# Current crowding around a hydrogen bubble during nickel plating

A bubble attached to a cathode blocks the plating current over its footprint and diverts it to the surrounding metal. **The first calculation below is wrong.** It applies the primary current distribution to a bubble of radius 100 µm and predicts that the deposit at the rim is 50 % thicker than nominal. The mended calculation includes the charge-transfer resistance of the cathode, which spreads the same diverted current over a much larger area.

## Model and conventions

The cathode is the plane $z=0$, and the electrolyte fills $z>0$. The bubble is an insulating hemisphere of radius $R$ centred on the origin. The distance from the origin is $r$, the angle from the $z$ axis is $\theta$, and $\mu=\cos\theta$. The rim of the bubble is the circle $r=R$ on the cathode.

The premises are:

- There is a single bubble of fixed size and position, and the cathode and bath are unbounded.
- The bath has uniform composition, temperature $T$ and conductivity $\kappa$, so there is no concentration overpotential.
- The metal is an equipotential, and the cathodic current follows one Tafel law.
- A fixed fraction of the current deposits nickel, and the current is evaluated on the initial, flat cathode. The local thickness is then $d=d_0\,i/i_0$.

Here $i$ is the local cathodic current density, counted positive. The symbols $i_0$ and $d_0$ denote the current density and thickness far from the bubble; $i_0$ is not the exchange current density.

Let $\phi$ be the potential in the electrolyte, with its zero in the liquid next to the cathode far from the bubble. The current density vector is $-\kappa\nabla\phi$. Charge conservation, the insulating bubble and the uniform distant current require

$$\nabla^2\phi=0,\qquad \left.\frac{\partial\phi}{\partial r}\right|_{r=R}=0,\qquad \phi-\frac{i_0z}{\kappa}\to0\quad(r\to\infty). \tag{1}$$

The current density entering the exposed cathode is

$$i(r)=\kappa\left.\frac{\partial\phi}{\partial z}\right|_{z=0},\qquad r>R. \tag{2}$$

Let $\eta$ be the magnitude of the cathodic overpotential and $\eta_0$ its value far from the bubble. The Tafel law reads

$$i=i_0\exp\!\left(\frac{\eta-\eta_0}{b}\right),\qquad b=\frac{k_BT}{\alpha q}, \tag{3}$$

where $k_B$ is the Boltzmann constant, $q$ the elementary charge and $\alpha$ the cathodic transfer coefficient.

The operating conditions are $i_0$ = 200 A/m², $T$ = 323 K and $d_0$ = 1 µm. The bath has an assumed conductivity $\kappa$ = 5 S/m and an assumed transfer coefficient $\alpha$ = 0.5, which gives $b$ = 55.7 mV. Every result that depends on these two parameters belongs to this model bath.

## The wrong attempt

**Line A.** The metal is an equipotential, so set $\phi=0$ along the whole exposed cathode.

**Line B.** The functions $r\cos\theta$ and $\cos\theta/r^2$ are both harmonic, and both vanish on the cathode. The combination that satisfies (1) is

$$\phi=\frac{i_0}{\kappa}\left(r+\frac{R^3}{2r^2}\right)\cos\theta=\frac{i_0z}{\kappa}\left(1+\frac{R^3}{2r^3}\right). \tag{4}$$

Its radial derivative is proportional to $1-R^3/r^3$, which vanishes on the bubble as required.

**Line C.** Inserting (4) into (2) gives the primary current distribution,

$$i(r)=i_0\left(1+\frac{R^3}{2r^3}\right),\qquad i(R)=\tfrac32\,i_0. \tag{5}$$

**Line D.** Without the bubble, the footprint would receive the current $\pi R^2i_0$. Define $Q(r)$ as the fraction of this blocked current that is recovered between the rim and the radius $r$:

$$Q(r)=\frac{1}{\pi R^2i_0}\int_R^r\left[i(r')-i_0\right]2\pi r'\,dr'. \tag{6}$$

Equation (5) gives $Q=1-R/r$. Half of the blocked current is recovered within $2R$, and $Q\to1$ at large distance, so the current balances.

**Line E (wrong answer).** The deposit at the rim is 1.5 µm thick. The bare footprint is surrounded by a ridge that stands 500 nm above the nominal surface.

## The symptom

The current balance in Line D holds, but the voltages are inconsistent. By (3), the rim can draw $\tfrac32 i_0$ if its overpotential exceeds the distant value by

$$\eta-\eta_0=b\ln\tfrac32 ,$$

which is 22.6 mV. Since the metal is an equipotential, this extra voltage has to appear in the liquid next to the rim. Line A has set the potential there to zero.

The omitted voltage can be compared with the one that the attempt retains. In (4), the bubble changes the potential by $i_0R^3\cos\theta/(2\kappa r^2)$. This change is greatest at the top of the bubble, where it equals $i_0R/(2\kappa)$, or 2.0 mV. The omitted voltage is 11 times the largest disturbance anywhere in the solution.

The attempt therefore fails its own consistency test: the current it predicts needs a variation of overpotential more than ten times the ohmic disturbance that is supposed to cause the crowding.

## The faulty line

**Line A is at fault.** It transfers a property of the metal to the liquid. The two are separated by the interfacial potential drop, which changes with the local current. With the metal potential and the equilibrium potential both uniform, a rise in the potential of the adjacent liquid is an equal rise in the cathodic overpotential:

$$\eta-\eta_0=\phi\quad\text{at }z=0.$$

Combining this with (2) and (3) gives the correct boundary condition,

$$\kappa\frac{\partial\phi}{\partial z}=i_0\exp\!\left(\frac{\phi}{b}\right)\qquad(z=0,\ r>R). \tag{7}$$

The slope $d\eta/di$ at $i_0$ is the charge-transfer resistance of unit area, $b/i_0$. A layer of electrolyte with the same resistance per unit area has a thickness $\ell$, and the ratio of $\ell$ to the bubble radius is the Wagner number $W$:

$$\ell=\frac{\kappa b}{i_0},\qquad W=\frac{\ell}{R}=\frac{\kappa b}{i_0R}. \tag{8}$$

The ratio of omitted to retained voltage found above is $2W\ln\tfrac32$, so Line A needs $W\ll1$. In the model bath $\ell$ = 1.39 mm and $W$ = 13.9. The length in the denominator is the radius of the bubble, because the unbounded cathode supplies no other length. Lines B to D are a correct solution of the primary problem, applied outside its range.

## The mended derivation

### Scaling

Write $x=r/R$ and $\zeta=z/R$, and separate the uniform field from the disturbance $\psi$:

$$\phi=\frac{i_0R}{\kappa}\,(\zeta+\psi).$$

The function $\psi$ is harmonic and vanishes at infinity. The condition on the bubble becomes

$$\frac{\partial\psi}{\partial x}=-\mu\qquad(x=1,\ 0\le\mu\le1). \tag{9}$$

On the cathode $\phi/b=\psi/W$, so (2) and (7) become

$$\frac{i}{i_0}-1=\frac{\partial\psi}{\partial\zeta}=\exp\!\left(\frac{\psi}{W}\right)-1. \tag{10}$$

For $\psi/W\ll1$, expansion to first order gives the linear kinetic condition

$$\frac{i}{i_0}-1=\frac{\partial\psi}{\partial\zeta}=\frac{\psi}{W}. \tag{11}$$

The scaled problem has the single parameter $W$. We first bound the rim current with the full condition (10), then calculate the distribution with (11).

### A ceiling on the rim current

Let $\psi_\infty$ be the disturbance for $W\to\infty$, where $\partial\psi_\infty/\partial\zeta=0$ on the cathode. Reflection in the cathode plane turns this into the problem of a full sphere with $\partial\psi_\infty/\partial x=-|\mu|$ on its surface. Expand $|\mu|$ in the even Legendre polynomials $P_{2n}$:

$$|\mu|=\sum_{n=0}^\infty a_nP_{2n}(\mu),\qquad a_n=(4n+1)\int_0^1\mu P_{2n}\,d\mu=-\frac{(4n+1)P_{2n}(0)}{(2n-1)(2n+2)},$$

where $P_{2n}(0)=(-1)^n\binom{2n}{n}/4^n$. Matching the radial derivative term by term gives

$$\psi_\infty=\sum_{n=0}^\infty\frac{a_n}{2n+1}\,\frac{P_{2n}(\mu)}{x^{2n+1}}.$$

At the rim, $x=1$ and $\mu=0$, its value is

$$C=-\sum_{n=0}^\infty\frac{(4n+1)\,[P_{2n}(0)]^2}{(2n-1)(2n+1)(2n+2)}=\frac12-\frac5{48}-\dots, \tag{12}$$

and the sum is $C$ = 0.372.

To compare $\psi$ with $\psi_\infty$, consider a harmonic function $u$ that decays at least as $1/x$. Let $\partial_\nu$ be the derivative along the normal pointing out of the liquid. Green's identity, applied to the region where $u<0$, gives

$$\int|\nabla u|^2\,dV=\oint u\,\partial_\nu u\,dA .$$

Suppose that $\partial_\nu u\ge0$ wherever $u$ is negative on the bubble or the cathode. The right side then cannot be positive, so the region is empty and $u\ge0$ throughout the liquid.

Apply this first to $u=\psi$. On the bubble $\partial_\nu\psi=\mu\ge0$. On the cathode $\partial_\nu\psi=1-\exp(\psi/W)$, which is positive wherever $\psi$ is negative. Hence $\psi\ge0$.

Apply it next to $u=\psi_\infty-\psi$. On the bubble $\partial_\nu u=0$, and on the cathode $\partial_\nu u=\exp(\psi/W)-1\ge0$. Hence $\psi\le\psi_\infty$. At the rim these two inequalities give

$$1\le\frac{i(R)}{i_0}\le\exp\!\left(\frac{C}{W}\right). \tag{13}$$

The same argument with (11) limits the fractional excess at the rim to $C/W$.

In voltage terms, the bubble can raise the overpotential at its rim by at most $Ci_0R/\kappa$, which is 1.5 mV here, against the 22.6 mV that Line E needs. By (13), the excess current at the rim is at most 2.7 %. This rules out the wrong answer without linearising the kinetics.

### The distribution at finite Wagner number

We now build harmonic functions that each satisfy (11), and combine them to satisfy (9). Start from the multipoles

$$h_n=\frac{P_n(\mu)}{x^{n+1}},\qquad \frac{\partial h_n}{\partial\zeta}=-(n+1)\,h_{n+1}.$$

Those of odd order vanish on the cathode. For $n\ge1$, form the pairs

$$\chi_n=h_{2n}-\frac{h_{2n-1}}{2nW}.$$

On the cathode $\chi_n=h_{2n}$ and $\partial\chi_n/\partial\zeta=h_{2n}/W$, so every pair satisfies (11).

The place of the $n=0$ term is taken by a line of dipoles on the axis below the cathode, weighted exponentially with the scaled depth $t$:

$$S=\int_0^\infty e^{-t/W}\,\frac{\zeta+t}{(x^2+2\zeta t+t^2)^{3/2}}\,dt .$$

The fraction in the integrand is $h_1$ displaced downward by $t$. Its singular point lies outside the liquid, so $S$ is harmonic in the liquid. Integration by parts gives $\partial S/\partial\zeta=S/W-h_1$. Since $h_1$ vanishes on the cathode, $S$ also satisfies (11).

Take a sum of $N$ terms,

$$\psi=A_0S+\sum_{n=1}^{N-1}A_n\chi_n .$$

The bubble condition (9) becomes

$$A_0\,g(\mu)+\sum_{n=1}^{N-1}A_n\left[(2n+1)P_{2n}(\mu)-\frac{P_{2n-1}(\mu)}{W}\right]=\mu, \tag{14}$$

where $g$ is $-\partial S/\partial x$ at $x=1$, taken at fixed $\mu$:

$$g(\mu)=\int_0^\infty e^{-t/W}\,\frac{3(\mu+t)(1+\mu t)-\mu D}{D^{5/2}}\,dt,\qquad D=1+2\mu t+t^2 .$$

Impose (14) at the $N$ equally spaced angles $\theta_k=(2k+1)\pi/(4N)$, with $k=0,\dots,N-1$. This gives $N$ linear equations for the coefficients. By (11), the mended current distribution is

$$\frac{i}{i_0}-1=\frac1W\left[A_0\int_0^\infty\frac{t\,e^{-t/W}\,dt}{(x^2+t^2)^{3/2}}+\sum_{n=1}^{N-1}\frac{A_nP_{2n}(0)}{x^{2n+1}}\right]. \tag{15}$$

Inserting (15) into (6) gives the recovered fraction,

$$Q=\frac2W\left[A_0\int_0^\infty t\,e^{-t/W}\left(\frac1{\sqrt{1+t^2}}-\frac1{\sqrt{x^2+t^2}}\right)dt+\sum_{n=1}^{N-1}A_nP_{2n}(0)\,\frac{1-x^{1-2n}}{2n-1}\right]. \tag{16}$$

For the model bath and $N=16$, the first two coefficients are $A_0$ = 0.54 and $A_1$ = 0.21.

### Three checks

**The primary limit.** As $W\to0$, the exponential weight confines the dipoles to the origin and $S/W\to h_1$. The single term $\psi=S/(2W)$ then tends to $h_1/2$, which satisfies (9). The integral in (15) tends to $W^2/x^3$, so the excess tends to $1/(2x^3)$. Equation (5) is recovered as the limit of vanishing Wagner number.

**The current balance.** By (9), the flux of $-\nabla\psi$ from the bubble into the liquid is $2\pi\int_0^1\mu\,d\mu=\pi$. At finite $W$ the gradients of $S$ and $\chi_n$ fall at least as $x^{-3}$, so no flux escapes through a distant hemisphere. Gauss's theorem sends all of it into the cathode:

$$\int_R^\infty(i-i_0)\,2\pi r\,dr=\pi R^2i_0 . \tag{17}$$

This balance holds for every finite $W$, which is why Line D could not expose the slip. It is not imposed in solving (14), so it tests the coefficients. With $N=16$, equation (16) gives $Q$ = 1.001 at infinite distance.

**The number of terms.** The excess at the rim is 2.22 % with $N=8$ and 2.19 % with $N=16$. The results below use $N=16$ and are given to two figures.

## The size of the error

For the bubble of radius 100 µm in the model bath, the current density at the rim exceeds $i_0$ by 2.2 %, where the wrong attempt gave 50 %. The attempt overstates the rim current and thickness by 47 %, and the height of the ridge by a factor of 23. On a deposit of nominal thickness 1 µm, the ridge at the rim is 22 nm high instead of 500 nm. The footprint stays bare in both calculations.

The mended overpotential at the rim exceeds $\eta_0$ by 1.2 mV, which is below the ceiling of 1.5 mV. The first term dropped in passing from (10) to (11) is $(\psi/W)^2/2$. At the rim it amounts to 1.1 % of the term retained.

The attempt also puts the diverted current in the wrong place. The table compares the excess $i/i_0-1$ and the recovered fraction $Q$ from (5) and (6) with those from (15) and (16).

| $r/R$ | Excess, primary (%) | Excess, mended (%) | $Q$, primary (%) | $Q$, mended (%) |
|---|---|---|---|---|
| 1 | 50 | 2.2 | 0 | 0 |
| 2 | 6.2 | 1.2 | 50 | 4.9 |
| 5 | 0.40 | 0.37 | 80 | 18 |
| 20 | 0.0063 | 0.034 | 95 | 51 |

The primary result is too high next to the bubble and too low at $20R$; by (17), the two distributions carry the same total excess. The primary distribution recovers half of the blocked current within 200 µm of the centre. The mended distribution needs about 2.0 mm to recover half, a distance of the order of $\ell$.

The primary excess (5) and the mended excess (15) are compared in the plot as functions of $r/R$, for $R$ = 100 µm and $W$ = 13.9. The primary curve starts at 50 % and falls as $r^{-3}$, while the mended curve starts at 2.2 %, below the linear ceiling $C/W$, and falls more slowly. The curves cross a little beyond $5R$, and farther out the mended distribution carries the larger excess.

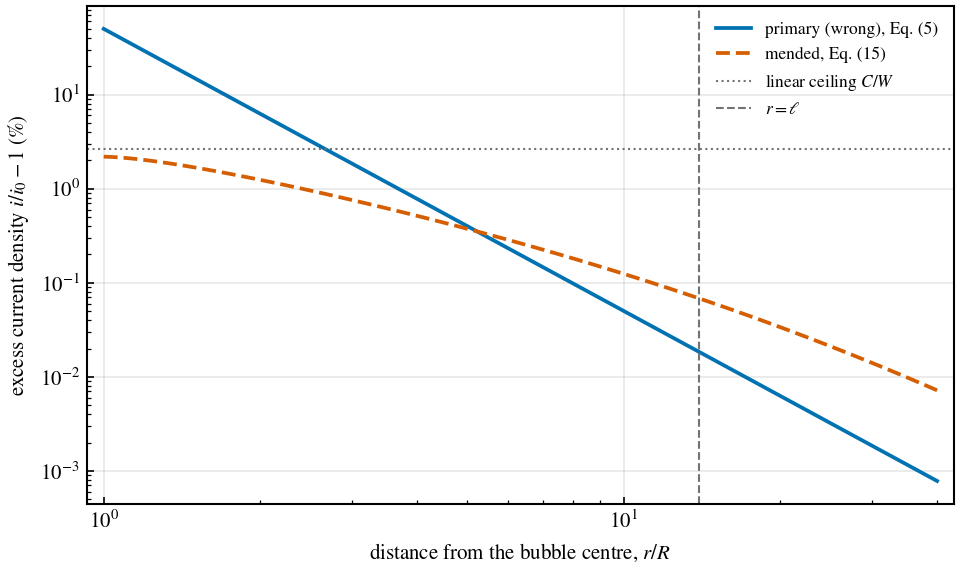

At fixed bath and current density, the bubble radius sets $W$ and with it the size of the error. The primary prediction for the rim excess is 50 % in every row of the next table.

| $R$ (µm) | $W$ | Rim excess from (15) (%) | Linear ceiling $C/W$ (%) |
|---|---|---|---|
| 1390 | 1 | 15 | 37 |
| 100 | 13.9 | 2.2 | 2.7 |
| 13.9 | 100 | 0.36 | 0.37 |

Under the stated premises, the Tafel bound (13) turns into a rule that needs no linear system. The fractional excess thickness at the rim stays at or below a tolerance $\varepsilon$ if

$$R\le\frac{\kappa b}{C\,i_0}\,\ln(1+\varepsilon). \tag{18}$$

For a tolerance of 5 %, every hemispherical bubble in the model bath with a radius up to 0.18 mm meets this condition. Setting $\varepsilon=\tfrac12$ shows that the rim current of Line E cannot be reached with a radius below 1.5 mm, which is 15 times the radius of the bubble considered.